# Short-range order in four sites: the Krivoglaz–Clapp–Moss relation and its Onsager correction

A disordered alloy has the same average composition on every site, yet its atoms still choose their neighbours. This guide computes that choice for a model face-centred cubic (fcc) wiring-metal alloy A₃B, using the smallest cubic cell. Cover the text below each **Predict** line until you have an answer.

## 1. Conventions and the two formulas

Let $n_i=1$ if site $i$ holds a B atom and $n_i=0$ if it holds an A atom. The configurational energy is

$$H=\tfrac12\sum_{i,j}V_{ij}\,n_in_j,\qquad V_{ii}=0,$$

so each pair is counted once, and a positive $V_{ij}$ makes B atoms repel one another. The difference of the chemical potentials is set so that $\langle n_i\rangle=c$ on all $N$ sites, which are equivalent. Write $x_i=n_i-c$, $\beta=1/kT$ and

$$V(\mathbf k)=\sum_j V_{ij}\,e^{-i\mathbf k\cdot(\mathbf R_j-\mathbf R_i)},\qquad
\alpha(\mathbf k)=\frac{1}{N\,c(1-c)}\Big\langle\Big|\sum_i x_i e^{-i\mathbf k\cdot\mathbf R_i}\Big|^2\Big\rangle .$$

The function $\alpha(\mathbf k)$ is the short-range-order intensity. It equals 1 at every $\mathbf k$ when the sites are independent.

The Krivoglaz–Clapp–Moss (KCM) relation is

$$\alpha(\mathbf k)=\frac{1}{1+\beta c(1-c)V(\mathbf k)} .\tag{1}$$

The Onsager, or spherical, correction is

$$\alpha(\mathbf k)=\frac{1}{1+\beta c(1-c)\,[V(\mathbf k)-\Lambda(T)]},\tag{2}$$

with $\Lambda$ fixed by the zone average of $\alpha$.

**Predict:** what must that average be, whatever the interaction?

Averaging over $\mathbf k$ removes all cross terms $x_ix_j$ with $i\ne j$. What remains is $\langle x_i^2\rangle/[c(1-c)]$. Since $n_i^2=n_i$, the variance is $\langle x_i^2\rangle=c-c^2=c(1-c)$. Hence

$$\langle\alpha(\mathbf k)\rangle_{\mathbf k}=1. \tag{3}$$

This sum rule holds at every temperature at which all sites have average occupation $c$.

## 2. The cell

Take the conventional cubic cell of the fcc lattice, with four sites, and repeat its occupation periodically. Let neighbouring B atoms interact with energy $v$, and let more distant pairs not interact.

**Predict:** how strongly are two different sites of the cell coupled?

Each site has twelve nearest neighbours, four on each of the three other sublattices. The coupling is therefore $V_{ij}=4v$ for every $i\neq j$. Four wave vectors fit the cell: $\Gamma$ and the three X points. Their normalised patterns on the four sites are

$$e_0=\tfrac12(1,1,1,1),\quad e_1=\tfrac12(1,1,-1,-1),\quad e_2=\tfrac12(1,-1,1,-1),\quad e_3=\tfrac12(1,-1,-1,1).$$

Applying the coupling matrix to them gives

$$V(\Gamma)=12v,\qquad V(\mathrm X)=-4v\ \text{(three times)}.$$

The four values add up to zero, as they must when $V_{ii}=0$.

With $v>0$ the X waves have the lowest energy. Adding the three of them with equal amplitudes gives a pattern proportional to $(3,-1,-1,-1)$: one sublattice rich in B and three poor in it, which is the L1₂ order of an A₃B compound. From here on, $c=\tfrac14$ and $c(1-c)=\tfrac3{16}$.

## 3. Relation (1) as a Gaussian integral

In mean-field theory each site of local composition $p$ contributes $p\ln p+(1-p)\ln(1-p)$ to the free energy divided by $kT$.

**Predict:** what is the quadratic cost of a deviation $x_i$ from $p=c$?

The second derivative of the site term at $p=c$ is $1/[c(1-c)]$. The chemical potentials cancel the linear terms. To second order, the free energy therefore assigns the deviations the weight

$$P(x)\propto\exp\Big[-\frac{1}{2c(1-c)}\sum_i x_i^2-\frac{\beta}{2}\sum_{i,j}V_{ij}x_ix_j\Big].\tag{4}$$

Now let the $x_i$ be real variables with this weight. This defines a Gaussian model that can be solved without further approximation. Put $x=\sum_m q_m e_m$. The patterns are orthonormal, so the exponent separates:

$$P\propto\prod_m\exp\Big[-\frac{1+\beta c(1-c)V_m}{2c(1-c)}\,q_m^2\Big].$$

Each factor is a Gaussian, and $\alpha_m=\langle q_m^2\rangle/[c(1-c)]$. This gives relation (1) mode by mode.

One number controls the cell:

$$t=4\beta c(1-c)v=\frac{T_0}{T},\qquad kT_0=4c(1-c)v=\tfrac34v .$$

In terms of it,

$$\alpha(\Gamma)=\frac1{1+3t},\qquad \alpha(\mathrm X)=\frac1{1-t}.\tag{5}$$

At $T_0$ the Gaussian for the X waves loses its width limit, and KCM reports an instability toward order.

For numbers, take an assumed coupling $v=$ 80 meV, which gives $T_0=$ 696 K. At $T=$ 780 K the alloy lies above this temperature, with $t=$ 0.893. Formula (5) gives $\alpha(\Gamma)=$ 0.272 and $\alpha(\mathrm X)=$ 9.32.

**Predict:** do these values respect the sum rule?

The average over the four wave vectors is 7.05, not 1. The failure has a general cause. The function $1/(1+u)$ is convex for $u>-1$, and the average of $V(\mathbf k)$ is zero. By Jensen's inequality, the KCM average is at least 1 wherever all denominators are positive, and it exceeds 1 whenever $V(\mathbf k)$ is not constant. The Gaussian sites fluctuate more than a site that holds either A or B can.

## 4. Restoring the sum rule

Add a term $\tfrac12\beta(-\Lambda)\sum_i x_i^2$ to the exponent's cost, with $\Lambda$ chosen so that $\langle x_i^2\rangle=c(1-c)$. This is equivalent to giving the coupling matrix a diagonal element $-\Lambda$, so every $V(\mathbf k)$ becomes $V(\mathbf k)-\Lambda$. Formula (2) is then the solution of this constrained Gaussian model.

**Predict:** is $\Lambda$ positive or negative?

The uncorrected fluctuations are too large, so the denominators must grow, and $\Lambda$ must be negative. To find it, set $y=1-\beta c(1-c)\Lambda$. The sum rule for the cell reads

$$\frac14\left[\frac1{y+3t}+\frac3{y-t}\right]=1 .$$

Clearing the fractions gives

$$y^2+(2t-1)y-3t^2-2t=0 .$$

The root that keeps both denominators positive is

$$y=\frac{1-2t+s}{2},\qquad s=\sqrt{1+4t+16t^2}.\tag{6}$$

Substituting it back gives the solution in closed form:

$$\alpha(\mathrm X)=\frac{s+4t-1}{6t},\qquad \alpha(\Gamma)=4-3\alpha(\mathrm X),\qquad
\Lambda=-\frac{kT}{2c(1-c)}\,(s-1-2t).\tag{7}$$

Because $s^2-(1+2t)^2=12t^2$, the bracket in $\Lambda$ is positive for $t>0$, which confirms the sign.

At 780 K the correction is $\Lambda=$ −247 meV. It brings $\alpha(\mathrm X)$ down from 9.32 to 1.26, and $\alpha(\Gamma)$ becomes 0.229.

**Predict:** at what temperature does the corrected $\alpha(\mathrm X)$ diverge?

The relevant denominator is $y-t=\tfrac12(1-4t+s)$. Since $s^2-(4t-1)^2=12t$, it is positive for every finite $t>0$. The instability temperature has dropped from $T_0$ to zero. As $T\to0$, formula (7) tends to $\alpha(\mathrm X)=\tfrac43$ and $\alpha(\Gamma)=0$: the three X waves share the whole sum rule.

## 5. The sixteen real configurations

The Gaussian model lets $x_i$ vary continuously. Four sites that hold either A or B have 16 configurations, so the same cell can also be solved with true occupations.

A configuration with $m$ B atoms contains $m(m-1)/2$ pairs. With $w=e^{-4\beta v}$, and with $z$ the factor from the chemical potentials for each B atom, its weight is $z^m w^{m(m-1)/2}$. Therefore

$$Z=1+4z+6wz^2+4w^3z^3+w^6z^4 .$$

**Predict:** what fixes $z$?

The composition $c=\tfrac14$ requires $\langle m\rangle=1$, which reduces to

$$6wz^2+8w^3z^3+3w^6z^4=1 .\tag{8}$$

The left side grows steadily from zero with $z$, so there is one positive root.

The amplitude of the first X wave is $q_1=\tfrac12(n_1+n_2-n_3-n_4)$. It has mean zero because the sites are equivalent. Its square is $\tfrac14$ in each configuration with one or three B atoms. With two B atoms it is 1 in two configurations and 0 in the other four. Dividing the mean square by $c(1-c)=\tfrac3{16}$ gives

$$\alpha(\mathrm X)=\frac{16}{3}\,\frac{z+2wz^2+w^3z^3}{Z}.\tag{9}$$

The $\Gamma$ amplitude is $q_0=\tfrac12(m-1)$, which gives

$$\alpha(\Gamma)=\frac43\,\frac{1+6wz^2+16w^3z^3+9w^6z^4}{Z}.$$

The three solutions for $\alpha(\mathrm X)$, all with the assumed coupling, are:

| $T$ (K) | KCM, formula (5) | corrected, formula (7) | 16 configurations, formula (9) |
|---:|---:|---:|---:|
| 1200 | 2.38 | 1.23 | 1.24 |
| 780 | 9.32 | 1.26 | 1.29 |
| 600 | −6.23 | 1.27 | 1.31 |

In every row the corrected value lies closer to the enumeration than the KCM value does. The last row lies below $T_0$. There KCM returns a negative number, which cannot be a mean square, while the other two columns remain positive.

KCM is compared here with the corrected formula and the enumeration, through the inverse intensity $1/\alpha(\mathrm X)$ as a function of temperature, with $c=\tfrac14$ and $v=$ 80 meV held fixed. The KCM curve passes through zero at $T_0$, where its $\alpha(\mathrm X)$ diverges, and is negative below it. The other two curves stay positive and close together over the whole range shown.

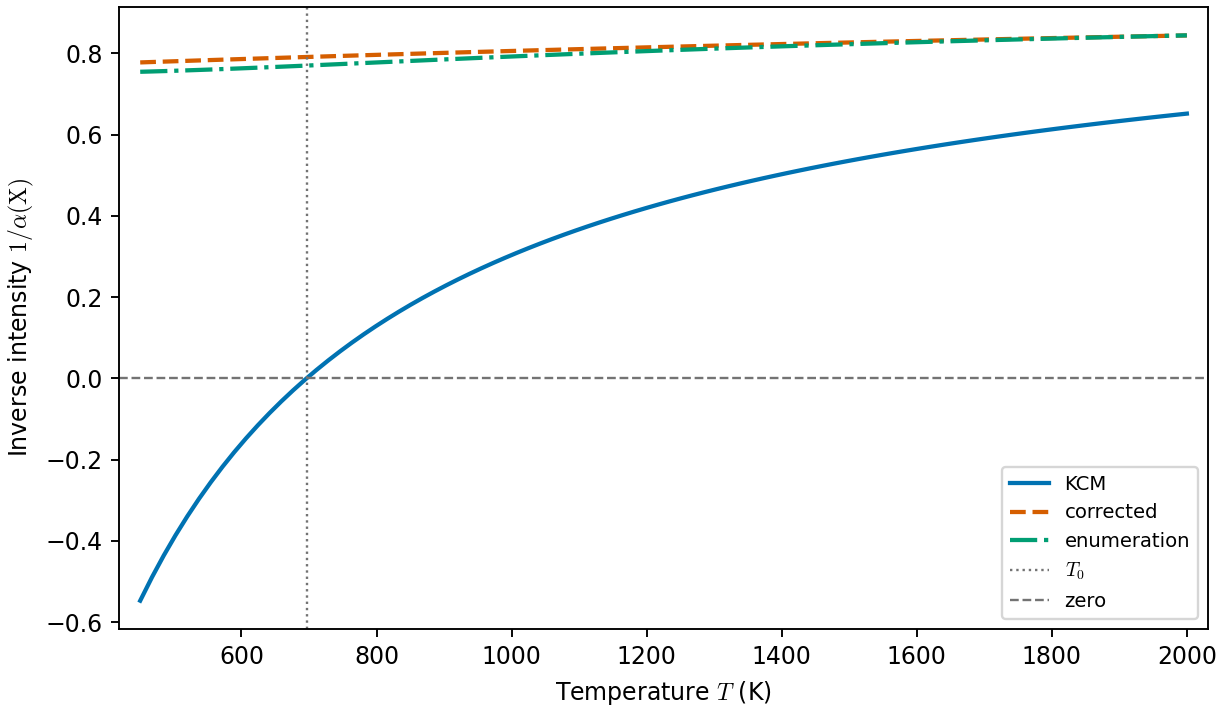

At 780 K the enumeration gives $\alpha(\Gamma)=$ 0.136. Together with its $\alpha(\mathrm X)$ this satisfies the sum rule (3).

**Predict:** where does the enumerated $\alpha(\mathrm X)$ go as $T\to0$?

Then $w\to0$, and condition (8) gives $z\approx1/\sqrt{6w}\to\infty$, while $wz^2\to\tfrac16$ and the terms with three or four B atoms vanish. The four configurations with one B atom dominate $Z$. Formula (9) tends to $\tfrac{16}{3}\cdot\tfrac14=\tfrac43$, the same limit as the corrected Gaussian model.

The two models share the cell, the coupling, the mean and the site variance. They differ in the weight of a single site: a Gaussian in one, two allowed occupations in the other. That difference separates the last two columns of the table.

## 6. From four wave vectors to a whole zone

For a general lattice, let $V_{\min}$ be the lowest value of $V(\mathbf k)$. KCM becomes unstable at

$$kT_0=-c(1-c)V_{\min}.$$

**Predict:** what does the sum rule say when the corrected denominator just reaches zero at the minimum?

At that point $1-\beta c(1-c)\Lambda=-\beta c(1-c)V_{\min}$. Every denominator in (2) equals $\beta c(1-c)[V(\mathbf k)-V_{\min}]$, and the sum rule gives the corrected instability temperature

$$kT_{\mathrm S}=c(1-c)\left\langle\frac{1}{V(\mathbf k)-V_{\min}}\right\rangle_{\mathbf k}^{-1}.\tag{10}$$

This is $c(1-c)$ times the harmonic mean of $V(\mathbf k)-V_{\min}$. Since $\langle V(\mathbf k)\rangle_{\mathbf k}=0$, the arithmetic mean is $-V_{\min}$, and $c(1-c)$ times it is $kT_0$. A harmonic mean never exceeds the arithmetic mean, and the two agree only for a constant. Therefore $T_{\mathrm S}<T_0$ whenever $V(\mathbf k)$ varies.

In a finite cell the minimum is one of finitely many wave vectors. The average in (10) then contains an infinite term, and $T_{\mathrm S}=0$, as found in section 4.

**Predict:** does the infinite fcc lattice with the same nearest-neighbour coupling behave differently?

With lattice constant $a$ and $C_x=\cos(k_xa/2)$, and likewise for $y$ and $z$,

$$V(\mathbf k)=4v\,(C_xC_y+C_yC_z+C_zC_x).$$

The bracket is linear in each cosine separately, so its lowest value is attained at a point where every cosine is $\pm1$. Comparing these points gives the minimum $-1$. Now set $\mathbf k=\frac{2\pi}{a}(1+\delta,\kappa,\varepsilon)$. For small $\delta$ and $\varepsilon$,

$$\frac{V(\mathbf k)-V_{\min}}{4v}\approx\frac{\pi^2}{2}\big[(1+\cos\pi\kappa)\,\delta^2+(1-\cos\pi\kappa)\,\varepsilon^2\big].$$

The minimum is reached for every $\kappa$, along a whole line. Across that line the difference is quadratic in two directions, so the integral of its inverse diverges. Again $T_{\mathrm S}=0$: the infinite lattice agrees with the four-site cell.

A nonzero $T_{\mathrm S}$ needs isolated minima or another shape of $V(\mathbf k)$ for which the average converges. Take a body-centred cubic lattice with nearest-neighbour coupling $v>0$, for which $V(\mathbf k)=8vC_xC_yC_z$ and $V_{\min}=-8v$. Formula (10) gives

$$\frac{T_0}{T_{\mathrm S}}=\left\langle\frac{1}{1+C_xC_yC_z}\right\rangle_{\mathbf k}=\frac{\Gamma(1/4)^4}{4\pi^3},$$

where $\Gamma(1/4)$ is the gamma function and the closed value is Watson's integral. Hence $T_{\mathrm S}/T_0=$ 0.718. Here the correction lowers the instability temperature without removing it.

## 7. Check yourself

Reverse the sign of the coupling in the four-site cell, so that B atoms attract one another, and keep its magnitude.

**Predict:** which wave becomes unstable in KCM, at what temperature, and what does the corrected formula give for it as $T\to0$?

Now $t<0$, and $1+3t$ is the denominator that vanishes. The unstable wave is $\Gamma$, which means separation into A-rich and B-rich regions. The temperature is $3T_0$, with $T_0$ the value from section 3, or 2090 K.

Formula (7) also holds for $t<0$, because $s^2-(1+4t)^2=-4t$ is then positive and both denominators stay positive. As $t\to-\infty$ it gives $\alpha(\mathrm X)\to0$ and $\alpha(\Gamma)\to4$.

The true occupations give the same limit. At low temperature the cell is all A with probability $\tfrac34$ or all B with probability $\tfrac14$. All four $x_i$ are then equal, so $q_0=2x_i$ and $\langle q_0^2\rangle=4c(1-c)$, which is $\alpha(\Gamma)=4$.